Second hyperpolarisability of hydrogenic ions

The second hyperpolarisability γ is fixed by the fourth-order term of the energy in a static electric field. For a one-electron ion we derive it from the wave function through second order. The 2n+1 theorem shows that this function determines the energy through fifth order, and the Dalgarno–Lewis substitution gives the function in closed form.

1. Premises and conventions

One electron moves in the field of a point nucleus of charge Z, fixed at the origin. It obeys the nonrelativistic Schrödinger equation, and spin is left out. We use Hartree atomic units and real wave functions, and denote the electron's coordinates by primes. A static, uniform field F points along the z′ axis. The electron has charge −1, so the dipole operator along the field is −z′ and the Hamiltonian is

H = −½∇′² − Z/r′ + Fz′.  (1)

The state considered is the one that reduces to the nondegenerate 1s state at F = 0. That state is spherically symmetric, so the choice of field direction is immaterial.

The term Fz′ is unbounded below, and we do not presuppose a normalisable eigenfunction at nonzero field. The energy E and the wave function Ψ are instead defined as formal power series in F. The equation (H − E)Ψ = 0 is to hold order by order, with every coefficient of Ψ normalisable. Convergence is not assumed, and O(Fᵏ) denotes a series with no power below the kth.

The response coefficients are defined in the Taylor convention,

E(F) = E(0) − μ₀F − αF²/2 − βF³/6 − γF⁴/24 − …,  (2)

where μ₀ is the permanent dipole moment, α the polarisability, and β and γ the first and second hyperpolarisabilities. Differentiate (H − E)Ψ = 0 with respect to F and take the scalar product with Ψ. The term containing dΨ/dF drops out because H is Hermitian, which leaves the Hellmann–Feynman relation for the dipole moment:

μ = −⟨Ψ|z′|Ψ⟩/⟨Ψ|Ψ⟩ = −dE/dF = μ₀ + αF + βF²/2 + γF³/6 + ….  (3)

A change of length scale removes the nuclear charge. Multiply all coordinates by Z, so that r = Zr′ and z = Zz′. The kinetic and Coulomb terms each acquire the factor Z², while the field term becomes Fz/Z. Hence

H = Z²h,  h = h₀ + λz,  h₀ = −½∇² − 1/r,  λ = F/Z³.  (4)

If ε(λ) = ε₀ + λε₁ + λ²ε₂ + … is the energy series of h, then

E(F) = Z²ε(F/Z³) = Σₙ εₙZ²⁻³ⁿFⁿ.  (5)

One calculation of the numbers εₙ therefore serves for every Z.

2. The perturbation equations

The unperturbed solution is ψ₀ = exp(−r)/√π, with ε₀ = −1/2. Write ψ = ψ₀ + λψ₁ + λ²ψ₂ + … and adopt intermediate normalisation, ⟨ψ₀|ψₙ⟩ = 0 for n ≥ 1. The coefficient of λⁿ in (h − ε)ψ = 0 gives

(h₀ − ε₀)ψₙ = −zψₙ₋₁ + ε₁ψₙ₋₁ + ε₂ψₙ₋₂ + … + εₙψ₀.  (6)

In the scalar product with ψ₀ the left side vanishes, and the normalisation removes all the energy terms but the last. Thus

εₙ = ⟨ψ₀|z|ψₙ₋₁⟩.  (7)

Used as it stands, this formula calls for ψ₃ to obtain ε₄, and for ψ₄ to obtain ε₅.

The Dalgarno–Lewis substitution is ψₙ = fₙψ₀, with f₀ = 1. The gradient of ψ₀ is radial, with ∂ψ₀/∂r = −ψ₀, and (h₀ − ε₀)ψ₀ = 0. The product rule then gives, for any function f,

(h₀ − ε₀)(fψ₀) = ψ₀Df,  Df = −½∇²f + ∂f/∂r.  (8)

Let single brackets denote the ground-state average, ⟨f⟩ = ∫ fψ₀² d³r. Equation (6) and the normalisation become

Dfₙ = −zfₙ₋₁ + ε₁fₙ₋₁ + ε₂fₙ₋₂ + … + εₙ,  ⟨fₙ⟩ = 0.  (9)

The averages that we need factor into radial and angular parts. The radial moments are

⟨rᵏ⟩ = 4 ∫ rᵏ⁺² exp(−2r) dr = (k + 2)!/2ᵏ⁺¹,  (10)

with the integral taken from 0 to ∞. In particular,

⟨r²⟩ = 3,  ⟨r³⟩ = 15/2,  ⟨r⁴⟩ = 45/2,  ⟨r⁵⟩ = 315/4,
⟨r⁶⟩ = 315,  ⟨r⁷⟩ = 2835/2,  ⟨r⁸⟩ = 14175/2.

The angular dependence is expressed by Legendre polynomials Pₗ of cos θ, where z = r cos θ. Polynomials of different degree are orthogonal, and the average of Pₗ² over the sphere is 1/(2l + 1).

Call a function admissible if it is a finite sum of terms rᵏPₗ with integers k ≥ l ≥ 0. Such a function has a bounded gradient near the origin and grows no faster than a power of r. The operator in (8) can be written Df = −∇·(ψ₀²∇f)/(2ψ₀²). For admissible f and g an integration by parts has no surface terms and gives

⟨gDf⟩ = ½⟨∇g·∇f⟩ = ⟨fDg⟩.  (11)

Three consequences follow. The operator D is symmetric under the average. The choice g = 1 shows that ⟨Df⟩ = 0. The choice g = f shows that ⟨fDf⟩ is positive unless f is constant, so an admissible solution of (9) is unique once its average is fixed.

3. Existence of the solution at every order

The Laplacian acts as ∇²(rᵏPₗ) = [k(k + 1) − l(l + 1)]rᵏ⁻²Pₗ. Therefore

D(rᵏPₗ) = krᵏ⁻¹Pₗ − ½[k(k + 1) − l(l + 1)]rᵏ⁻²Pₗ.  (12)

Different values of l do not mix. If the right side of (9) contains the part Σₘ bₘrᵐPₗ, and the corresponding part of the solution is Σₖ aₖrᵏPₗ, comparison of the powers rᵐ gives

(m + 1)aₘ₊₁ − ½[(m + 2)(m + 3) − l(l + 1)]aₘ₊₂ = bₘ.  (13)

Suppose that f₀, …, fₙ₋₁ are admissible. The Legendre recurrence

cos θ Pₗ = [(l + 1)Pₗ₊₁ + lPₗ₋₁]/(2l + 1)  (14)

shows that multiplication by z raises k by one and l by at most one. The right side of (9) is then admissible too. For each l let M be its highest power of r. Set aₖ = 0 for k > M + 1 and solve (13) downwards from m = M.

For l ≥ 1 the descent ends at m = l − 1, which fixes aₗ. No lower power is generated, because the square bracket in (12) vanishes at k = l.

For l = 0 we stop at m = 1, which fixes a₂, and put a₁ = 0. The two sides of (9) can then differ by a constant at most. The left side has zero average by (11), and the right side has zero average by (7), so this constant is zero. Finally a₀, which D annihilates, is chosen to make ⟨fₙ⟩ = 0.

By induction every fₙ exists and is admissible. Every ψₙ is thus normalisable, and the series postulated in section 1 are well defined.

4. The 2n+1 theorem

Truncate the wave function after order n and form its Rayleigh quotient:

χ = ψ₀ + λψ₁ + … + λⁿψₙ,  R(λ) = ⟨χ|h|χ⟩/⟨χ|χ⟩.  (15)

The omitted part is δ = ψ − χ = λⁿ⁺¹ψₙ₊₁ + O(λⁿ⁺²). Insert χ = ψ − δ into ⟨χ|h − ε|χ⟩. Since (h − ε)ψ = 0 and h is Hermitian, the three terms that contain ψ vanish, and ⟨δ|h − ε|δ⟩ remains. The denominator ⟨χ|χ⟩ begins with 1, and h − ε begins with h₀ − ε₀. With (8) we obtain

R − ε = ⟨δ|h − ε|δ⟩/⟨χ|χ⟩ = λ²ⁿ⁺²⟨fₙ₊₁Dfₙ₊₁⟩ + O(λ²ⁿ⁺³).  (16)

The series R and ε agree through order 2n + 1. This is Wigner's 2n+1 theorem: the wave function through order n determines the energy through order 2n + 1.

We now take n = 2 and extract the coefficients. The first-order energy is ε₁ = ⟨z⟩ = 0, because z is odd under inversion through the nucleus and ψ₀² is even. The first two equations (9) are then

Df₁ = −z,  Df₂ = ε₂ − zf₁.  (17)

Introduce the abbreviations

Sᵢⱼ = ⟨fᵢfⱼ⟩,  Vᵢⱼ = ⟨fᵢzfⱼ⟩.

Both are symmetric in their indices. The normalisation gives S₀₁ = S₀₂ = 0, and (7) gives ε₂ = V₀₁.

Apply h − ε₀ − λ²ε₂ to χ = (1 + λf₁ + λ²f₂)ψ₀. The terms in λ and λ² cancel by (17), leaving

(h − ε₀ − λ²ε₂)χ = [λ³(zf₂ − ε₂f₁) − λ⁴ε₂f₂]ψ₀.

The scalar product with χ is

⟨χ|h − ε₀ − λ²ε₂|χ⟩ = λ³V₀₂ + λ⁴(V₁₂ − ε₂S₁₁) + λ⁵(V₂₂ − 2ε₂S₁₂) − λ⁶ε₂S₂₂,  (18)

and the squared norm is

⟨χ|χ⟩ = 1 + λ²S₁₁ + 2λ³S₁₂ + λ⁴S₂₂.  (19)

The quotient of (18) and (19) is R − ε₀ − λ²ε₂. Multiply (18) by 1/⟨χ|χ⟩ = 1 − λ²S₁₁ + O(λ³) and use the theorem to identify the coefficients of λ³, λ⁴ and λ⁵:

ε₃ = V₀₂ = V₁₁,  (20)

ε₄ = V₁₂ − ε₂S₁₁,  (21)

ε₅ = V₂₂ − 2ε₂S₁₂ − ε₃S₁₁.  (22)

The second equality in (20) follows from (11) and (17), since V₀₂ = −⟨f₂Df₁⟩ = −⟨f₁Df₂⟩ = V₁₁ − ε₂⟨f₁⟩ and ⟨f₁⟩ = 0. It expresses ε₃ through the first-order function, as the theorem with n = 1 requires.

5. The first-order function

The first equation (17) has the right side −rP₁, so f₁ is a p function, with l = 1. Equation (13) reads 2a₂ = −1 at m = 1, and a₁ − 2a₂ = 0 at m = 0. Hence a₂ = −1/2, a₁ = −1 and

f₁ = −(r + r²/2) cos θ.  (23)

Its average vanishes on angular integration. The angular average of cos²θ is 1/3, so the second-order energy is

ε₂ = ⟨zf₁⟩ = −(1/3)(⟨r²⟩ + ⟨r³⟩/2) = −(1/3)(3 + 15/4) = −9/4.  (24)

The overlap needed in (21) is

S₁₁ = (1/3)(⟨r²⟩ + ⟨r³⟩ + ⟨r⁴⟩/4) = (1/3)(3 + 15/2 + 45/8) = 43/8.  (25)

6. The second-order function

Put G = r² + r³/2, so that zf₁ = −G cos²θ. By (14), cos²θ = 1/3 + (2/3)P₂, and the second equation (17) becomes

Df₂ = (−9/4 + r²/3 + r³/6) + (2r²/3 + r³/3)P₂.  (26)

The right side has an s part (l = 0) and a d part (l = 2). Accordingly we write f₂ = u(r) + w(r)P₂.

For the s part, the equations (13) in descending order are

m = 3:  4a₄ = 1/6, so a₄ = 1/24;
m = 2:  3a₃ − 10a₄ = 1/3, so a₃ = 1/4;
m = 1:  2a₂ − 6a₃ = 0, so a₂ = 3/4.

With a₁ = 0, the equation for m = 0 requires −3a₂ = −9/4. It is satisfied, in agreement with the argument of section 3, and so confirms the value (24).

The d part averages to zero over angles, and the condition ⟨f₂⟩ = 0 reduces to ⟨u⟩ = 0. This fixes the constant term:

a₀ = −(3/4)⟨r²⟩ − (1/4)⟨r³⟩ − (1/24)⟨r⁴⟩ = −(9/4 + 15/8 + 15/16) = −81/16.

The s part is therefore

u = −81/16 + 3r²/4 + r³/4 + r⁴/24.  (27)

For the d part, l(l + 1) = 6, and the equations are

m = 3:  4a₄ = 1/3, so a₄ = 1/12;
m = 2:  3a₃ − 7a₄ = 2/3, so a₃ = 5/12;
m = 1:  2a₂ − 3a₃ = 0, so a₂ = 5/8.

The descent ends here, at k = l = 2, with the result

w = 5r²/8 + 5r³/12 + r⁴/12.  (28)

7. The energy through fifth order

The odd orders follow from parity. Under inversion z and f₁ change sign, whereas f₂, which consists of s and d parts, does not. The functions f₁zf₁, f₂zf₂ and f₁f₂ are all odd, and their averages with the even weight ψ₀² vanish:

V₁₁ = V₂₂ = S₁₂ = 0.

Equation (20) gives ε₃ = 0. Each of the three terms in (22) is then zero, so ε₅ = 0. The fifth-order energy has been obtained from f₁ and f₂, without the function f₄ that (7) would require.

For the fourth order we need

V₁₂ = −⟨G[1/3 + (2/3)P₂](u + wP₂)⟩ = −(1/3)⟨Gu⟩ − (2/15)⟨Gw⟩.  (29)

The cross terms between s and d vanish by orthogonality, and the factor 2/15 is 2/3 times the angular average 1/5 of P₂². From ⟨Grᵏ⟩ = ⟨rᵏ⁺²⟩ + ⟨rᵏ⁺³⟩/2 and (10),

⟨G⟩ = 27/4,  ⟨Gr²⟩ = 495/8,  ⟨Gr³⟩ = 945/4,  ⟨Gr⁴⟩ = 4095/4.

Inserting the polynomials (27) and (28) gives

⟨Gu⟩ = −(81/16)⟨G⟩ + (3/4)⟨Gr²⟩ + (1/4)⟨Gr³⟩ + (1/24)⟨Gr⁴⟩ = 7293/64,

⟨Gw⟩ = (5/8)⟨Gr²⟩ + (5/12)⟨Gr³⟩ + (1/12)⟨Gr⁴⟩ = 14235/64.

By (29) the s part contributes −2431/64 to V₁₂, and the d part contributes −1898/64. The remaining term of (21) is −ε₂S₁₁ = (9/4)(43/8) = 774/64. Together,

ε₄ = (−2431 − 1898 + 774)/64 = −3555/64.  (30)

Equation (5) restores the nuclear charge, with the factor Z⁻⁴ at second order and Z⁻¹⁰ at fourth order:

E(F) = −Z²/2 − 9F²/(4Z⁴) − 3555F⁴/(64Z¹⁰) + O(F⁶).  (31)

Comparison with (2) gives μ₀ = β = 0, α = −2ε₂/Z⁴ and γ = −24ε₄/Z¹⁰. In atomic units,

α = 9/(2Z⁴),  γ = 10665/(8Z¹⁰).  (32)

These are coefficients of the formal field expansion for the 1s state of one nonrelativistic electron, bound to a fixed point nucleus and placed in a static, uniform field. Since γ is positive, the cubic term of the dipole moment (3) has the same sign as the linear term.

The accuracy guaranteed by the theorem belongs to the energy and its derivatives, and does not carry over to the expectation value of z in χ. Indeed, by parity ⟨χ|z|χ⟩ = 2λV₀₁ + 2λ³V₁₂, and division by (19) gives

⟨χ|z|χ⟩/⟨χ|χ⟩ = 2ε₂λ + 2(V₁₂ − ε₂S₁₁)λ³ + O(λ⁵) = 2ε₂λ + 2ε₄λ³ + O(λ⁵).

The derivative dε/dλ has the cubic term 4ε₄λ³. The expectation value in the truncated function thus yields half of γ. The missing term is 2λ³V₀₃, which contains f₃ and equals 2ε₄λ³ by (7).

8. The fourth-order energy as a Lagrangian

Formula (21) is linear in f₂, so an error in f₂ enters it linearly. A stationary form is obtained by imposing the normalisation with a Lagrange multiplier κ. For an admissible trial function φ, and with f₁ given by (23), define

L[φ, κ] = ⟨φDφ⟩ + 2⟨φzf₁⟩ − ε₂S₁₁ − 2κ⟨φ⟩.  (33)

Variation of κ gives the constraint ⟨φ⟩ = 0. Variation of φ, with the symmetry (11), gives Dφ + zf₁ − κ = 0. Averaging this equation yields κ = ⟨zf₁⟩ = ε₂, so the multiplier is known from the first-order function. The stationarity conditions are now the second equation (17) and its normalisation, and their solution is φ = f₂.

At this point ⟨f₂Df₂⟩ = −V₁₂ by (17), and L takes the value V₁₂ − ε₂S₁₁ = ε₄. For φ = f₂ + η the terms linear in η combine into 2⟨η(Df₂ + zf₁ − ε₂)⟩, which is zero. Hence

L[f₂ + η, ε₂] = ε₄ + ½⟨|∇η|²⟩.  (34)

The error of the Lagrangian is quadratic in the error of the trial function and is non-negative. Every admissible φ therefore gives an upper bound to ε₄, and a lower bound −24L/Z¹⁰ to γ. A constant η leaves L unchanged, so with κ = ε₂ the trial function need not satisfy the constraint.

9. The third-order function and the sixth-order term

Solving for f₃ provides a second route to ε₄, through (7), and gives the leading remainder in (16). With ε₁ = ε₃ = 0, equation (9) reads Df₃ = −zf₂ + ε₂f₁. By (14), cos θ P₂ = (2P₁ + 3P₃)/5, so Df₃ = σ₁P₁ + σ₃P₃ with

σ₁ = −ru − (2/5)rw + (9/4)(r + r²/2) = 117r/16 + 9r²/8 − r³ − 5r⁴/12 − 3r⁵/40,

σ₃ = −(3/5)rw = −3r³/8 − r⁴/4 − r⁵/20.

Descending through (13) from m = 5, once with l = 1 and once with l = 3, gives f₃ = pP₁ + qP₃, where

p = −(25r/16 + 25r²/32 + 71r³/40 + 43r⁴/60 + 2r⁵/15 + r⁶/80),

q = −(7r³/20 + 21r⁴/80 + 3r⁵/40 + r⁶/120).  (35)

In ε₄ = ⟨zf₃⟩ the P₃ part drops out by orthogonality. The moments (10) give

ε₄ = ⟨rp⟩/3 = −3555/64,

in agreement with (30).

Next, the parity results reduce the quotient of (18) and (19) to the closed form

R(λ) = ε₀ + λ²ε₂ + (λ⁴ε₄ − λ⁶ε₂S₂₂)/(1 + λ²S₁₁ + λ⁴S₂₂).  (36)

Squaring (27) and (28) and averaging term by term gives ⟨u²⟩ = 97.7695 and ⟨w²⟩ = 284.9609, so that S₂₂ = ⟨u²⟩ + ⟨w²⟩/5 = 154.7617. The coefficient of λ⁶ in (36) is

R₆ = −ε₂S₂₂ − ε₄S₁₁ = 646.778.  (37)

According to (16), R₆ exceeds ε₆ by

⟨f₃Df₃⟩ = ⟨pσ₁⟩/3 + ⟨qσ₃⟩/7 = 4918.046 + 636.504 = 5554.550,

where the averages again follow from (10). The sixth-order energy is consequently

ε₆ = R₆ − ⟨f₃Df₃⟩ = -4907.771.  (38)

By (5), the first term omitted from (31) is ε₆F⁶/Z¹⁶. The coefficients R₆ and ε₆ have opposite signs: the agreement between the Rayleigh quotient of the second-order function and the energy series ends at fifth order.

10. Numerical illustration: the hydrogen atom

Take Z = 1 and F = 0.01 atomic units, so that λ = 0.01. With e the elementary charge, a₀ now the Bohr radius and Eₕ the hartree, the atomic unit of field is Eₕ/(ea₀), and the field is 5.14 × 10⁹ V/m. The atomic unit of γ is e⁴a₀⁴/Eₕ³. Equation (32) gives α = 4.5 atomic units and

γ = 1333.125 atomic units = 8.313 × 10⁻⁶² C⁴ m⁴ J⁻³.

The field-dependent terms of (31) are

second order:  −αF²/2 = −2.250 × 10⁻⁴ hartree = −6.123 meV,

fourth order:  −γF⁴/24 = −5.555 × 10⁻⁷ hartree = −0.01512 meV.

The third- and fifth-order terms are zero, and the fourth-order term is 0.247 % of the second-order term. Adding both to the unperturbed energy of −1/2 hartree gives the energy through fifth order,

E = -0.5002255555 hartree.

The next term of the series, from (38), is −4.91 × 10⁻⁹ hartree, or 0.884 % of the fourth-order term.

The unexpanded Rayleigh quotient (36) has the value -0.5002255548 hartree. It lies above the fifth-order sum by 6.473 × 10⁻¹⁰ hartree. The leading difference predicted by (37) is R₆λ⁶ = 6.468 × 10⁻¹⁰ hartree, so the discrepancy is of sixth order, as the theorem requires.

Finally, the dipole moment (3) through third order in the field is

μ = αF + γF³/6 = 0.045000 + 0.000222 = 0.045222 atomic units.

At this field the second hyperpolarisability raises the induced dipole moment of the hydrogen atom by 0.494 % over its linear value.

The relative excess μ/(αF) − 1, plotted against the field for Z = 1, grows as γF²/(6α) in weak fields, and the fifth-order term of μ, which comes from ε₆, adds to it visibly as the field increases. The lowest curve is obtained from the expectation value of z in the truncated function χ. It gives only half of the excess at weak field, as derived in section 7.

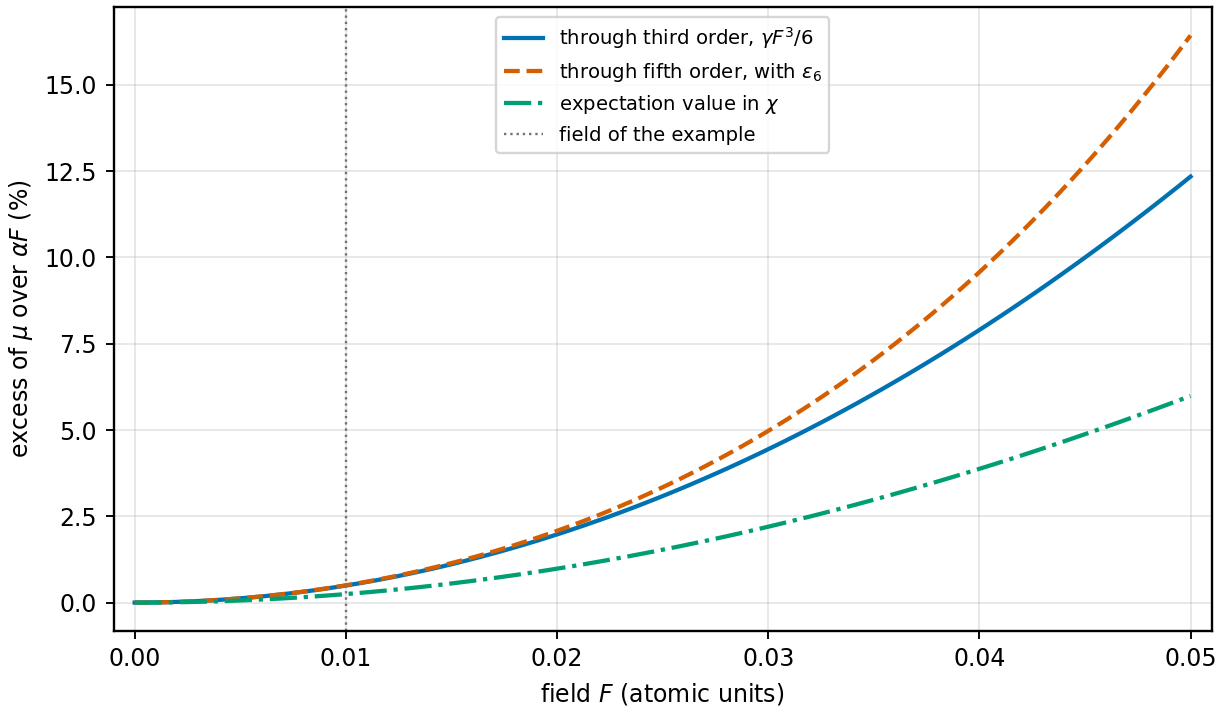

